# Choosing the surface concentration for a zinc-doped layer in GaAs

**Need.** Zinc is to be diffused into undoped GaAs for 1 h at 650 °C. It must stop short of a layer that begins 1.60 µm below the surface, and at 1.10 µm its concentration must be at least $3\times10^{19}\ \mathrm{cm^{-3}}$. Time and temperature are fixed. Choose the surface concentration $C_s$.

**Reference run.** The profile below is calculated for $C_s=10^{20}\ \mathrm{cm^{-3}}$, with rough typical parameters. The diffusivity follows $D=D_0u^n$, where $u=c/C_s$ is the relative zinc concentration and $D_0$ is the diffusivity at the surface. The exponent $n$ has to be recovered from the profile, because it decides how strongly the depth responds to $C_s$.

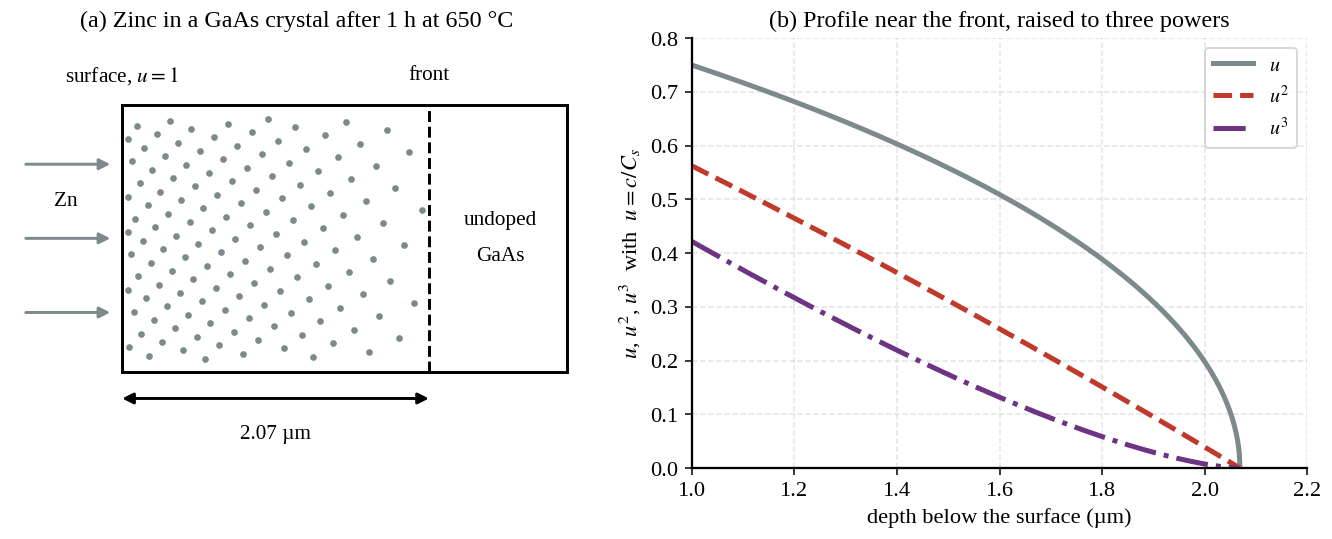

**Finding the exponent.** Flux divided by concentration gives the mean velocity of the zinc:

$$v=-\frac{D_0}{n}\frac{\partial(u^n)}{\partial x}.$$

At the front this must equal the speed of the front itself, which is neither zero nor infinite. So $u^n$ must reach the axis with a finite, nonzero slope. In panel (b), one curve plunges vertically at the front, one flattens out, and one comes in almost straight. The power of the last is $n$.

**From exponent to depth.** At a given absolute concentration, $D$ does not depend on the choice of $C_s$, so $D_0\propto C_s^{\,n}$. The front depth goes as $\sqrt{D_0t}$, hence as $C_s^{\,n/2}$. With the exponent just found, depth is directly proportional to $C_s$, and the profile keeps its shape.

The stop layer therefore requires

$$\frac{C_s}{10^{20}\ \mathrm{cm^{-3}}}<\frac{1.60}{2.07}=0.77.$$

**Choice: $C_s=7.0\times10^{19}\ \mathrm{cm^{-3}}$.** The front then lies at $0.70\times2.07=1.45$ µm.

**Checking the doping.** The required concentration is now $u=3/7=0.43$. Follow the grey curve down to this height: it gets there at about 1.74 µm, which is 0.84 of the front depth. For this point to lie at 1.10 µm or deeper, the front must reach at least $1.10/0.84=1.31$ µm. It does.

**Margin.** The front may fall anywhere between 1.31 and 1.60 µm, and the design puts it near the middle, with 0.14 µm to spare on the shallow side and 0.15 µm on the deep side. Since depth varies as $\sqrt{D_0}$, the diffusivity may be about 18 % lower or 22 % higher than assumed.

That is narrower than the uncertainty of the model. Hole degeneracy, left out here, could by itself make the reference profile some 20 % shallower. Run one test anneal at the chosen $C_s$ and measure the front depth before committing the device wafers.